# Response of a coaxial gate stack to a change of one parameter

## Premises and conventions

- Long cylindrical cell, uniform along its axis and around it. From the inside out: channel, tunnel oxide (layer 1), nitride trap layer (layer 2), Al2O3 blocking layer (layer 3), TiN gate.
- Layer $i$ fills $r_{i-1}<r<r_i$ and has thickness $t_i$. The channel surface is at $r_0$, the gate face at $r_3$. Both are equipotentials.
- Each layer is a linear, isotropic dielectric with absolute permittivity $\varepsilon_i=\kappa_i\varepsilon_0$.
- No charge sits in the layers or at their mutual boundaries; the trap layer is empty.
- $V=\phi(r_3)-\phi(r_0)>0$ is the electrostatic drop across the stack.
- $F=d\phi/dr$ is the inward field component. The outward component is $E_r=-F$.

## The series-logarithm law

Without charge, Gauss's law gives $d(r\varepsilon_iF_i)/dr=0$ in each layer. The normal displacement is continuous at each uncharged boundary. So one constant $K$ serves the whole stack:

$$\varepsilon_i F_i(r)=\frac{K}{r}.$$

Integrate $F$ from channel to gate:

$$V=K\sum_{i=1}^{3}\frac{1}{\varepsilon_i}\int_{r_{i-1}}^{r_i}\frac{dr}{r}=KS,\qquad S=\sum_{i=1}^{3}\frac{\ln(r_i/r_{i-1})}{\varepsilon_i}.$$

Hence

$$F_i(r)=\frac{V}{\varepsilon_i\,r\,S}.$$

The gate charge per length is $2\pi r_3\varepsilon_3F_3(r_3)=2\pi V/S$, so the capacitance per length is

$$C'=\frac{2\pi}{S}.$$

Two fields are followed below, one at each electrode:

$$F_c=F_1(r_0)=\frac{V}{\varepsilon_1r_0S},\qquad F_g=F_3(r_3)=\frac{V}{\varepsilon_3r_3S}.$$

The share of the drop that falls across layer $i$ is

$$w_i=\frac{\ln(r_i/r_{i-1})}{\varepsilon_iS},\qquad w_1+w_2+w_3=1.$$

## Base cell

The cell is a model. Its relative permittivities are assumed: $\kappa_1=$ 4, $\kappa_2=$ 7, $\kappa_3=$ 9. Given are $r_0=$ 20 nm, $t_1=$ 5 nm, $t_2=$ 6 nm, $t_3=$ 8 nm and $V=$ 10 V.

| Quantity | Base value |
|---|---|
| $\varepsilon_0S$ | 0.112 |
| $C'$ | 4.97 × 10⁻¹⁰ F/m |
| $F_c$ | 1.12 V/nm |
| $F_g$ | 0.254 V/nm |
| $w_1$, $w_2$, $w_3$ | 0.498, 0.274, 0.228 |

## Question

One parameter is changed at a time. The other inputs, including $V$, keep their base values. How do $C'$, $F_c$ and $F_g$ respond?

- **A.** Blocking permittivity $\kappa_3$ raised to an assumed 12.
- **B.** Blocking thickness $t_3$ raised to 10 nm; the gate moves outward.
- **C.** Tunnel-layer permittivity $\kappa_1$ raised to an assumed 5.
- **D.** Channel radius $r_0$ reduced to 10 nm at fixed layer thicknesses.
- **E.** Trap-layer thickness $t_2$ raised to 8 nm; blocking layer and gate move outward.

## Answer by reasoning

### A. Higher blocking permittivity

The third term of $S$ shrinks, so $S$ falls. $C'$ rises, and $F_c\propto1/S$ rises with it.

At the gate, $F_g\propto1/(\varepsilon_3S)$. The product

$$\varepsilon_3S=\ln\frac{r_3}{r_2}+\varepsilon_3\left[\frac{\ln(r_1/r_0)}{\varepsilon_1}+\frac{\ln(r_2/r_1)}{\varepsilon_2}\right]$$

grows with $\varepsilon_3$, so $F_g$ falls.

Size: the logarithmic slopes are

$$\frac{\partial\ln F_c}{\partial\ln\varepsilon_3}=w_3,\qquad \frac{\partial\ln F_g}{\partial\ln\varepsilon_3}=w_3-1.$$

There is a ceiling. As $\varepsilon_3\to\infty$ the third term vanishes, and $F_c$ approaches $1/(1-w_3)=$ 1.29 times its base value. The blocking layer can hand over no more than its own share of the drop.

### B. Thicker blocking layer

A shell is added outside $r_3$, and $S$ gains a positive term. $C'$ and $F_c$ fall. $F_g$ is divided by both $S$ and $r_3$, and both have grown. So $F_g$ falls by a larger factor than $F_c$.

Size: the relative slope of $F_c$ is

$$\frac{\partial\ln F_c}{\partial t_3}=-\frac{1}{\varepsilon_3r_3S}=-\frac{F_g}{V}.$$

The added thickness times this slope predicts a loss of 5.09 % in $F_c$. The actual loss is smaller, since $\ln(1+u)<u$ and $1/(1+u)>1-u$ for $u>0$.

### C. Higher tunnel-layer permittivity

This mirrors A. $S$ falls, so $C'$ and $F_g$ rise. At the channel, $\varepsilon_1S$ grows with $\varepsilon_1$, so $F_c$ falls. The slopes are

$$\frac{\partial\ln F_g}{\partial\ln\varepsilon_1}=w_1,\qquad \frac{\partial\ln F_c}{\partial\ln\varepsilon_1}=w_1-1.$$

A layer made more polarizable loses field, and the other layers gain it. The ceiling for $F_g$ is $1/(1-w_1)=$ 1.99 times the base value.

### D. Narrower channel

Two tendencies compete in $F_c\propto1/(r_0S)$: $r_0$ falls, but each logarithm in $S$ rises. Put $r=r_0+t$ and $T=t_1+t_2+t_3$, and let $\varepsilon(t)$ be the permittivity at depth $t$. Then

$$r_0S=\int_0^T\frac{r_0}{r_0+t}\,\frac{dt}{\varepsilon(t)},\qquad r_3S=\int_0^T\frac{r_0+T}{r_0+t}\,\frac{dt}{\varepsilon(t)}.$$

For $0<t<T$ the first integrand falls when $r_0$ falls, and the second rises. So $F_c$ rises and $F_g$ falls, whatever the permittivities. $S$ itself rises, so $C'$ falls.

Size: $F_c$ grows by less than the factor $r_0/r_0'$ by which the radius shrinks, because $S$ rises too.

The opposite limit $r_0\to\infty$ gives the planar stack:

$$F_c\to\frac{V}{\varepsilon_1\sum_i t_i/\varepsilon_i},\qquad F_g\to\frac{V}{\varepsilon_3\sum_i t_i/\varepsilon_i}.$$

For the base layers these are 0.834 V/nm and 0.371 V/nm. By the monotonic behaviour just shown, $F_c$ lies above its planar value at each finite radius, and $F_g$ below.

Channel radius $r_0$ is varied in the plot of $F_c$ and $F_g$, with $t_1=$ 5 nm, $t_2=$ 6 nm, $t_3=$ 8 nm, $V=$ 10 V and the base permittivities held fixed. As $r_0$ shrinks, the two fields move apart; as it grows, $F_c$ falls and $F_g$ rises towards the planar values, drawn as horizontal lines.

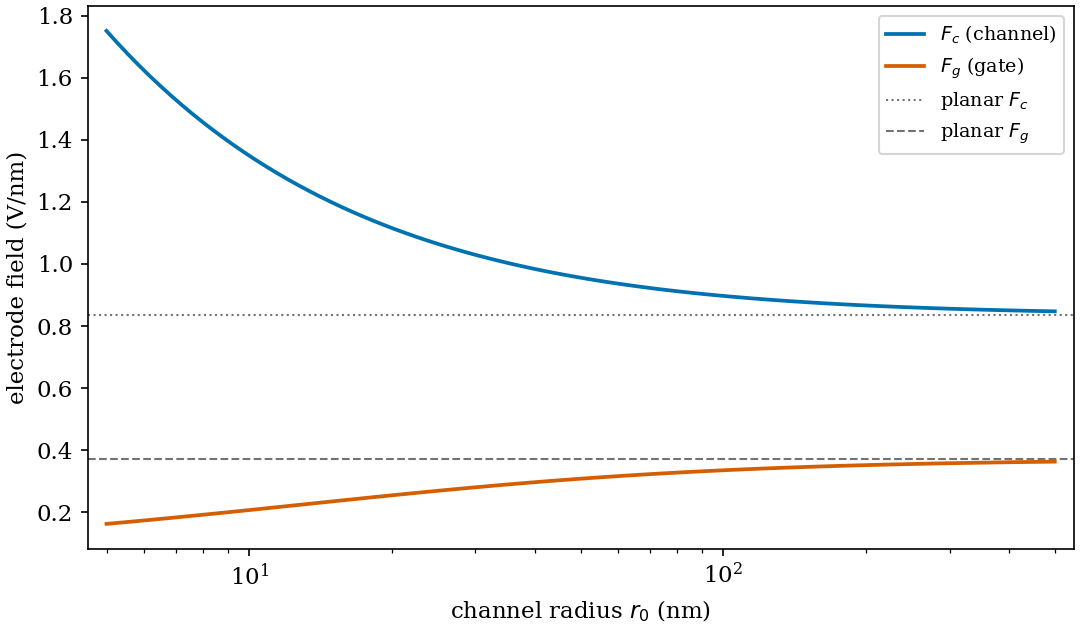

### E. Thicker trap layer

Again two tendencies compete. The trap term of $S$ grows. But the blocking layer, at fixed thickness, moves to larger radius, and its logarithm shrinks. Together:

$$\frac{\partial S}{\partial t_2}=\frac{1}{\varepsilon_2r_2}-\frac{t_3}{\varepsilon_3r_2r_3}=\frac{1}{\varepsilon_2r_2}\left(1-\frac{\varepsilon_2t_3}{\varepsilon_3r_3}\right).$$

$S$ rises if $\kappa_2<\kappa_3r_3/t_3$. The base cell has $\kappa_2=$ 7 against a threshold of 43.9. As $t_2$ grows, $r_3$ grows and the threshold moves up, so the sign holds over the whole change. $C'$ and $F_c$ fall. $F_g$ falls by a larger factor, since $r_3$ rises as well.

Size: at the base point the outward shift of the blocking layer cancels a fraction $\varepsilon_2t_3/(\varepsilon_3r_3)=$ 0.160 of the added trap term.

## Answer by calculation

Primes mark changed values. The ratios of new to old are

$$\rho_C=\frac{S}{S'},\qquad \rho_c=\frac{\varepsilon_1r_0}{\varepsilon_1'r_0'}\,\rho_C,\qquad \rho_g=\frac{\varepsilon_3r_3}{\varepsilon_3'r_3'}\,\rho_C$$

for $C'$, $F_c$ and $F_g$ in turn.

Three changes touch one term of $S$ and have short forms:

- A, with $a=\varepsilon_3'/\varepsilon_3$: $\;S'/S=1-w_3(1-1/a)$.
- B: $\;S'/S=1+\dfrac{\ln(r_3'/r_3)}{\varepsilon_3S}$.
- C, with $a=\varepsilon_1'/\varepsilon_1$: $\;S'/S=1-w_1(1-1/a)$.

For D and E the sum $S'$ is formed anew from the shifted radii.

| Change | $\rho_C$ | $\rho_c$ | $\rho_g$ |
|---|---|---|---|
| A: $\kappa_3$ up | 1.06 | 1.06 | 0.795 |
| B: $t_3$ up | 0.953 | 0.953 | 0.906 |
| C: $\kappa_1$ up | 1.11 | 0.888 | 1.11 |
| D: $r_0$ down | 0.605 | 1.21 | 0.813 |
| E: $t_2$ up | 0.937 | 0.937 | 0.891 |

A ratio above 1 is a rise. All fifteen signs agree with the reasoning. In B the loss of $F_c$ is 4.73 %, below the linear prediction.

Capacitance alone does not fix the sign of the channel field. In A both rise. In C, $C'$ rises and $F_c$ falls; in D, $C'$ falls and $F_c$ rises. The factor $1/(\varepsilon_1r_0)$ makes the difference.

## Same channel field, new voltage

Let $V$ be readjusted after each change so that $F_c$ returns to its base value. Fields are proportional to $V$, so the required drop is $V'=V/\rho_c$. The gate field then follows from the constant $K=r\varepsilon F$ without $S$:

$$F_g=F_c\,\frac{\varepsilon_1r_0}{\varepsilon_3r_3}.$$

| Change | $V'$ (V) | $F_g$ at restored $F_c$ (V/nm) |
|---|---|---|
| Base | 10 | 0.254 |
| A | 9.43 | 0.191 |
| B | 10.5 | 0.242 |
| C | 11.3 | 0.318 |
| D | 8.27 | 0.171 |
| E | 10.7 | 0.242 |

- A and D lower both the required drop and the gate field.
- C raises both.
- B and E raise the drop and lower the gate field.

B and E end at the same gate field, because both put the gate at the same radius, 41 nm. Their voltages differ. The two stacks are identical except in the shell between the old and the new $r_2$, which holds blocking material in B and trap material in E:

$$S'_E-S'_B=\ln\frac{r_2'}{r_2}\left(\frac1{\varepsilon_2}-\frac1{\varepsilon_3}\right)>0\quad\text{for }\varepsilon_2<\varepsilon_3.$$

So, with the assumed permittivities, the same added thickness costs more voltage in the trap layer than in the blocking layer.